**Prediction.** Cool the adsorbed CO from 300 K to 150 K, keeping the barrier at $W=0.10$ eV. In panel (b) no curve will move; only the dots will. The upper one will slide down the dashed curve into the grey band, and the harmonic formula, too inaccurate at 300 K for a 10 % standard, will become good enough for the desorption rate constant.

The model is a classical molecule on square cells, with a cosine potential of height $W$ along each side. In the ratios of panel (b) the momentum factors cancel. What remains depends on temperature $T$ only through $W/kT$, where $k$ is Boltzmann's constant. Halving $T$ therefore doubles the horizontal coordinate of the dots, from 3.9 to 7.7.

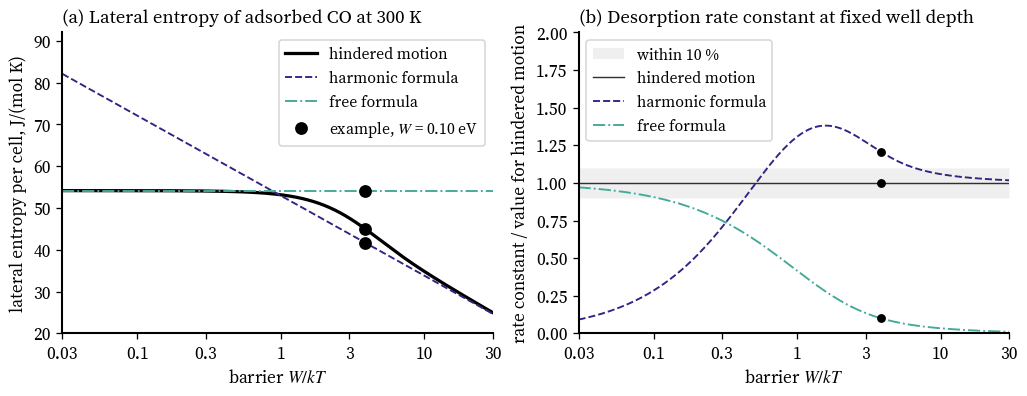

Follow the dashed curve in (b) to the right of its hump. It enters the band for good near $W/kT\approx6.5$. For this barrier that means

$$T\approx300\ \text{K}\times\frac{3.9}{6.5}=180\ \text{K}.$$

Below about 180 K the harmonic rate constant should thus be within 10 %. The classical version has a floor too: the quantum of the lateral vibration corresponds to 66 K, and as the temperature nears that value, quantized levels are needed.

The dashed curve also passes through the band on the left of its hump, near $W/kT=0.5$. Look at the same place in (a): the dashed and black entropies are clearly apart. The rate constant comes out right there because two errors cancel. The parabola rises too steeply inside the cell, but its integral also collects area outside it. This narrow window is no range for the harmonic picture as a whole.

The free formula stays within 10 % only up to $W/kT\approx0.1$. With this barrier, that would take more than ten thousand kelvin, so for adsorbed CO it has no useful range here.

Panel (a) should change in two ways. At fixed $W/kT$, every curve drops by $R\ln2=5.8$ J/(mol K), with $R$ the gas constant, because slower molecules occupy less momentum space. The dots also move right along their lowered curves. The free dot thus falls by 5.8 J/(mol K), and the harmonic dot by twice that, since its line loses another $R\ln2$ per doubling of $W/kT$.

The middle dot should fall furthest of all. Between 3.9 and 7.7 the black curve descends more steeply than the dashed one, closing part of the gap between them. Entropy lost on cooling measures heat capacity, so over this interval the hindered molecule must have a larger average lateral heat capacity than either the free molecule, with $R$, or the harmonic one, with $2R$.